# Field singularity at a dielectric wedge

## 1. Premises and conventions

- Two linear, isotropic, uniform dielectrics fill space. Medium 1 (relative permittivity $\varepsilon_1$) fills a wedge of opening angle $\beta$. Medium 2 ($\varepsilon_2$) fills the remaining angle $2\pi-\beta$.
- The edge is straight, sharp and infinitely long. The fields are static and do not vary along it.
- There is no free charge near the edge, either in the media or on their interfaces.
- The electrostatic energy per unit length near the edge is finite.
- Polar coordinates $(r,\theta)$ are centred on the edge, with $\theta=0$ on the bisector of the wedge. The interfaces lie at $\theta=\pm\beta/2$.
- $\mathbf E=-\nabla\phi$, and the permittivity ratio is $\varepsilon=\varepsilon_1/\varepsilon_2$.

Sections 2 to 7 take $0<\beta<\pi$ and $\varepsilon>1$: a convex wedge of the medium with the higher permittivity. Section 8 treats the opposite filling.

**Claim.** Apart from a constant, exactly one mode of the potential has an exponent $\nu\le1$. It is even about the bisector, varies as $r^\nu$, and obeys

$$\varepsilon\tan\frac{\nu\beta}{2}=-\tan\!\left[\nu\left(\pi-\frac{\beta}{2}\right)\right],\qquad \frac{\pi}{2\pi-\beta}<\nu<1 .$$

Its field diverges as $r^{\nu-1}$.

## 2. Equations and separation

Without free charge, $\nabla\cdot(\varepsilon_i\nabla\phi)=0$. Since $\varepsilon_i$ is uniform in each medium,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2}=0 .$$

At each interface:

- $\phi$ is continuous, so that tangential $\mathbf E$ is continuous;
- $\varepsilon_i\,\partial\phi/\partial\theta$ is continuous, because normal $\mathbf D$ is continuous without free surface charge.

Insert $\phi=R(r)f(\theta)$ and divide by $Rf/r^2$:

$$\frac{r(rR')'}{R}=-\frac{f''}{f}=\lambda .$$

The left side depends on $r$ and the middle on $\theta$, so $\lambda$ is a constant. It is the same in both media because they share $R(r)$.

Let $w(\theta)=\varepsilon$ in the wedge and $w=1$ outside. The angular problem is

$$(wf')'=-\lambda wf,\qquad f\ \text{and}\ wf'\ \text{continuous and } 2\pi\text{-periodic}.$$

**Sign of $\lambda$.** Multiply by $f^*$ and integrate by parts over the circle. The boundary terms cancel by continuity and periodicity, leaving

$$\lambda=\frac{\oint w|f'|^2\,d\theta}{\oint w|f|^2\,d\theta}\ge0 .$$

Thus $\lambda=\nu^2$ with real $\nu\ge0$, and $f$ can be chosen real.

**Orthogonality.** For two solutions $f,g$ with different eigenvalues, the same integration gives

$$\oint wf'g'\,d\theta=\lambda_f\oint wfg\,d\theta=\lambda_g\oint wfg\,d\theta .$$

Both integrals therefore vanish, and the energies of modes with different $\lambda$ add. Within one eigenvalue, the functions $f$ can be chosen orthogonal too. By the Sturm–Liouville theorem for positive, piecewise constant $w$, these modes form a complete set on the circle.

## 3. Selection by finite energy

For $\nu>0$ the radial equation gives $R=\alpha r^\nu+\gamma r^{-\nu}$. Up to a constant factor, the energy per unit length and unit radius is

$$r\oint w|\nabla\phi|^2\,d\theta
=r\left(R'^2+\frac{\nu^2R^2}{r^2}\right)\oint wf^2\,d\theta ,$$

where $\oint wf'^2d\theta=\nu^2\oint wf^2d\theta$ was used. The cross terms in $\alpha\gamma$ cancel:

$$r\left(R'^2+\frac{\nu^2R^2}{r^2}\right)=2\nu^2\left(\alpha^2r^{2\nu-1}+\gamma^2r^{-2\nu-1}\right).$$

The first term is integrable at $r=0$ and the second is not. Hence $\gamma=0$.

For $\nu=0$ the quotient for $\lambda$ requires $f'=0$, so $f$ is constant, and $R=\alpha+\gamma\ln r$. The logarithm contributes $\gamma^2/r$ to the energy integrand, which is not integrable either. The constant $\phi_0$ remains.

Near the edge the potential is therefore $\phi_0$ plus a sum of terms $r^\nu f(\theta)$ with $\nu>0$. A mode with $\nu<1$ has a divergent field. A mode with $\nu>1$ has a field that vanishes at the edge.

## 4. Even and odd modes

The reflection $\theta\to-\theta$ leaves $w$ unchanged. If $f(\theta)$ solves the angular problem, so does $f(-\theta)$, and so do their sum and difference. Modes can thus be taken as even or odd. By periodicity, a mode that is even (odd) about $\theta=0$ is also even (odd) about $\theta=\pi$.

Abbreviate

$$a=\frac{\nu\beta}{2},\qquad b=\nu\left(\pi-\frac\beta2\right),\qquad a+b=\nu\pi,\qquad b-a=\nu(\pi-\beta).$$

**Even modes.** For $0\le\theta\le\pi$,

$$f=\begin{cases}B\cos\nu\theta,&\theta<\beta/2,\\ A\cos\nu(\pi-\theta),&\theta>\beta/2.\end{cases}$$

The outer derivative is $f'=+\nu A\sin\nu(\pi-\theta)$. Matching $f$ and $wf'$ at $\theta=\beta/2$ gives

$$B\cos a=A\cos b,\qquad -\varepsilon B\sin a=A\sin b .$$

A nonzero solution requires a vanishing determinant:

$$\boxed{\;\varepsilon\sin a\cos b+\cos a\sin b=0\;}$$

Product-to-sum formulas turn this into

$$(\varepsilon+1)\sin\nu\pi=(\varepsilon-1)\sin\nu(\pi-\beta).$$

**Odd modes.** With $f=B\sin\nu\theta$ inside and $f=A\sin\nu(\pi-\theta)$ outside,

$$B\sin a=A\sin b,\qquad \varepsilon B\cos a=-A\cos b ,$$

so that

$$\sin a\cos b+\varepsilon\cos a\sin b=0 .$$

This is the even condition with $\varepsilon$ replaced by $1/\varepsilon$.

## 5. One singular mode

Consider $0<\nu\le1$. Since $0<\beta<\pi$, we have $0<a<\pi/2$ and $0<b<\pi$. Thus $\cos a$, $\sin a$ and $\sin b$ are positive.

If $\cos b=0$, the left sides of the two conditions are $\cos a$ and $\varepsilon\cos a$, both nonzero. There is no root there, and division by $\cos a\cos b$ is allowed. Define

$$g(\nu)=-\frac{\tan b}{\tan a}.$$

The conditions become

$$\text{even: } g(\nu)=\varepsilon,\qquad\qquad \text{odd: } g(\nu)=\frac1\varepsilon .$$

The angle $b$ reaches $\pi/2$ at

$$\nu_\infty=\frac{\pi}{2\pi-\beta},\qquad \frac12<\nu_\infty<1 .$$

1. For $0<\nu<\nu_\infty$, $\tan b>0$ and $g<0$. Neither condition can hold.
2. For $\nu_\infty<\nu\le1$, $b$ lies between $\pi/2$ and $\pi$. As $\nu$ grows, $-\tan b$ is positive and falls, while $\tan a$ is positive and rises. Hence $g$ falls strictly.
3. As $\nu\to\nu_\infty$ from above, $g\to+\infty$. At $\nu=1$, $-\tan(\pi-\beta/2)=\tan(\beta/2)$, so $g(1)=1$.

Therefore $g$ takes each value $\varepsilon>1$ exactly once, at some $\nu$ between $\nu_\infty$ and 1. It never takes the value $1/\varepsilon<1$. There is one even mode with $\nu<1$, and all other nonconstant modes, even or odd, have $\nu>1$. This proves the claim.

Since $g$ is continuous and strictly decreasing, its inverse has the same properties. The exponent $\nu$ falls as $\varepsilon$ rises, with

$$\nu\to1\quad(\varepsilon\to1),\qquad \nu\to\frac{\pi}{2\pi-\beta}\quad(\varepsilon\to\infty).$$

The opening angle $\beta$ is varied from 0 to $\pi$ in the plot of the exponent $\nu$, with $\varepsilon$ fixed at 2, 5 and 20 and in the limit $\varepsilon\to\infty$. For each finite $\varepsilon$ the exponent returns to 1 at both ends, so the strongest singularity belongs to an intermediate angle. The limiting curve lies below the others and instead falls to 1/2 as $\beta\to0$.

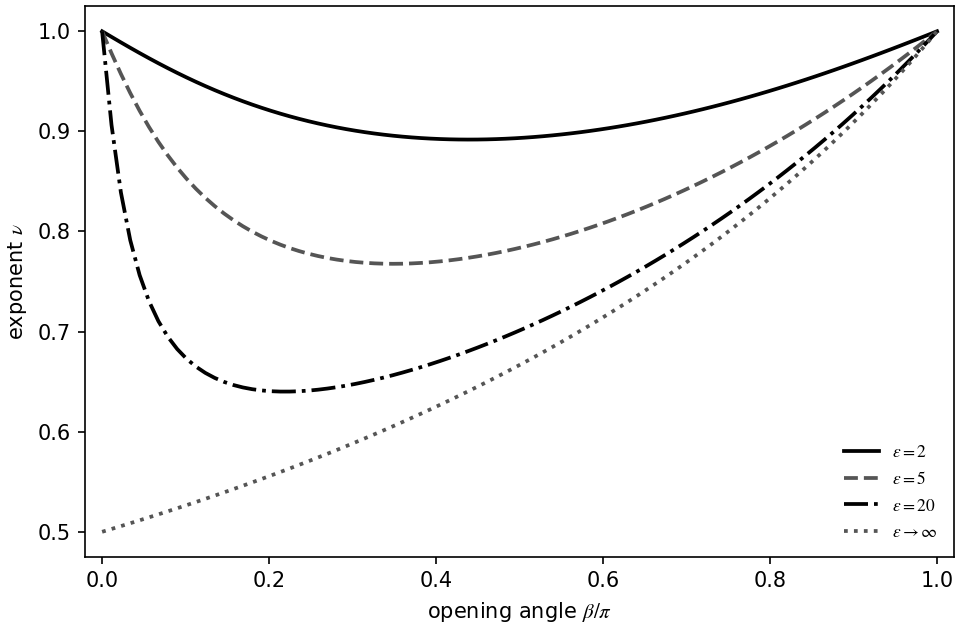

**Approach to the limits.**

- *Weak contrast.* Put $\nu=1-\delta$ in the sum form. Then $\sin\nu\pi=\sin\pi\delta$, which tends to $\pi\delta$, while $\sin\nu(\pi-\beta)\to\sin\beta$. To leading order,

$$1-\nu\simeq\frac{\varepsilon-1}{\varepsilon+1}\,\frac{\sin\beta}{\pi}.$$

- *Strong contrast.* Put $\nu=\nu_\infty+\delta$. Then $b=\pi/2+\delta(\pi-\beta/2)$, and $-\tan b=\cot[\delta(\pi-\beta/2)]\simeq1/[\delta(\pi-\beta/2)]$. Equating this to $\varepsilon\tan a$ at leading order,

$$\nu-\nu_\infty\simeq\frac{1}{\varepsilon\,(\pi-\beta/2)\tan(\nu_\infty\beta/2)} .$$

## 6. Field and polarisation charge

Set $B=1$ and let $C$ be the amplitude of the singular mode. In the wedge,

$$\phi-\phi_0=Cr^\nu\cos\nu\theta,$$

$$E_r=-\nu Cr^{\nu-1}\cos\nu\theta,\qquad E_\theta=\nu Cr^{\nu-1}\sin\nu\theta .$$

The sum of squares is independent of $\theta$. Outside, the same calculation applies with the factor $A$:

$$|\mathbf E_1|=\nu|C|r^{\nu-1},\qquad |\mathbf E_2|=|A|\,\nu|C|r^{\nu-1}.$$

Squaring and adding the two matching conditions gives

$$A^2=\cos^2a+\varepsilon^2\sin^2a>1 .$$

At equal $r$, the field of this mode is stronger in the medium of lower permittivity. Also $A=\cos a/\cos b<0$. On the bisector the field thus points towards the edge on one side and away from it on the other: it runs through the edge in one direction.

The total polarisation charge density on a face is $\sigma=\epsilon_0(E_{n,2}-E_{n,1})$, with the normal pointing out of the wedge. Continuity of normal $\mathbf D$ gives $E_{n,2}=\varepsilon E_{n,1}$, so

$$\sigma=\epsilon_0(\varepsilon-1)\,\nu C r^{\nu-1}\sin a .$$

Both faces carry the same sign. Although $\sigma$ diverges at the edge, the charge per unit length within radius $\rho$ is finite:

$$\Lambda(\rho)=2\int_0^\rho\sigma\,dr=2\epsilon_0(\varepsilon-1)\,C\rho^\nu\sin a .$$

*Check by Gauss's law.* The flux of $\epsilon_0\mathbf E$ through the circle $r=\rho$, per unit length, is

$$-\epsilon_0\nu C\rho^\nu\oint f\,d\theta=-2\epsilon_0C\rho^\nu(\sin a+A\sin b).$$

With $A\sin b=-\varepsilon\sin a$ this equals $\Lambda(\rho)$.

## 7. Right-angled wedge

For $\beta=\pi/2$, $a=\nu\pi/4$ and $b=3a$. Let $s=\tan a$. The triple-angle formula gives

$$\varepsilon s=-\frac{3s-s^3}{1-3s^2}.$$

In the singular range $\pi/6<a<\pi/4$, so $s>0$ and $3s^2>1$. Dividing by $s$ and clearing the denominator,

$$\varepsilon(3s^2-1)=3-s^2\quad\Rightarrow\quad s^2=\frac{\varepsilon+3}{3\varepsilon+1},$$

$$\boxed{\;\nu=\frac4\pi\arctan\sqrt{\frac{\varepsilon+3}{3\varepsilon+1}}\;}$$

The limits are $\nu=1$ for $\varepsilon\to1$ and $\nu=2/3$ for $\varepsilon\to\infty$, as required.

From $s^2$ follow

$$\sin^2a=\frac{\varepsilon+3}{4(\varepsilon+1)},\qquad \cos^2a=\frac{3\varepsilon+1}{4(\varepsilon+1)} .$$

Hence

$$A^2=\frac{\varepsilon^3+3\varepsilon^2+3\varepsilon+1}{4(\varepsilon+1)}=\frac{(\varepsilon+1)^2}{4},\qquad \frac{|\mathbf E_2|}{|\mathbf E_1|}=\frac{\varepsilon+1}{2}.$$

## 8. Opposite filling: the bottom corner of a trench

A rectangular trench has two kinds of corner. At the rim, the solid fills an angle $\pi/2$. At the bottom, air fills $\pi/2$ and the solid fills $3\pi/2$.

Keep $\varepsilon>1$ as the ratio of solid to air. For the bottom corner, let $\beta$ be the angle of the air sector and measure $\theta$ from its bisector. The ratio of sector to surroundings is now $1/\varepsilon$. Replacing $\varepsilon$ by $1/\varepsilon$ in Section 4 interchanges the two conditions:

$$\text{odd: } g(\nu)=\varepsilon,\qquad\qquad \text{even: } g(\nu)=\frac1\varepsilon .$$

By Section 5, there is again one singular mode, with the same exponent as at the rim for equal $\beta$. It is now odd about the bisector, so on the bisector its field is perpendicular to the bisector.

The odd matching conditions give $A\sin b=B\sin a$ and $A\cos b=-B\cos a/\varepsilon$. For $\beta=\pi/2$,

$$\frac{A^2}{B^2}=\sin^2a+\frac{\cos^2a}{\varepsilon^2}=\frac{(\varepsilon+1)^2}{4\varepsilon^2}.$$

The field in air therefore exceeds that in the solid, at equal $r$, by the factor $2\varepsilon/(\varepsilon+1)$.

## 9. Numerical illustration: trench in HfO₂ against air

Model the HfO₂ as a uniform isotropic dielectric with an assumed relative permittivity of 20, and the air with an assumed value of 1. The trench has sharp right-angled corners. The numbers below belong to this model.

**Exponent.** With $\varepsilon=$ 20.0,

$$\nu=\frac4\pi\arctan\sqrt{\frac{\varepsilon+3}{3\varepsilon+1}}$$

gives $\nu=$ 0.7011, and the field varies as $r^{\nu-1}$ with $\nu-1=$ −0.2989. The limit $\varepsilon\to\infty$ would give $\nu=2/3$. The rim and the bottom corner share this exponent.

**Field at the rim.** Let the singular mode have a field of magnitude 0.01 V/nm in the air at $r_0=$ 20 nm from the edge. At $r_1=$ 1 nm its field is larger by

$$\left(\frac{r_1}{r_0}\right)^{\nu-1},$$

which equals 2.45. The field in the oxide follows from the ratio $(\varepsilon+1)/2=$ 10.5.

| Distance from edge (nm) | Field in air (V/nm) | Field in oxide (V/nm) |
|---|---|---|
| 20 | 0.01 | 9.52 × 10⁻⁴ |
| 1 | 0.0245 | 0.00233 |

**Polarisation charge.** Eliminating $C$ through $|\mathbf E_2|=|A|\nu|C|r_0^{\nu-1}$,

$$|\Lambda(r_0)|=\frac{4\epsilon_0(\varepsilon-1)\sin a}{\nu(\varepsilon+1)}\,|\mathbf E_2(r_0)|\,r_0 ,$$

which is 4.78 pC/m on the two faces within $r_0$ of the rim.

**Bottom corner.** There the singular mode has a field in air that is 1.90 times the field in the oxide at the same distance.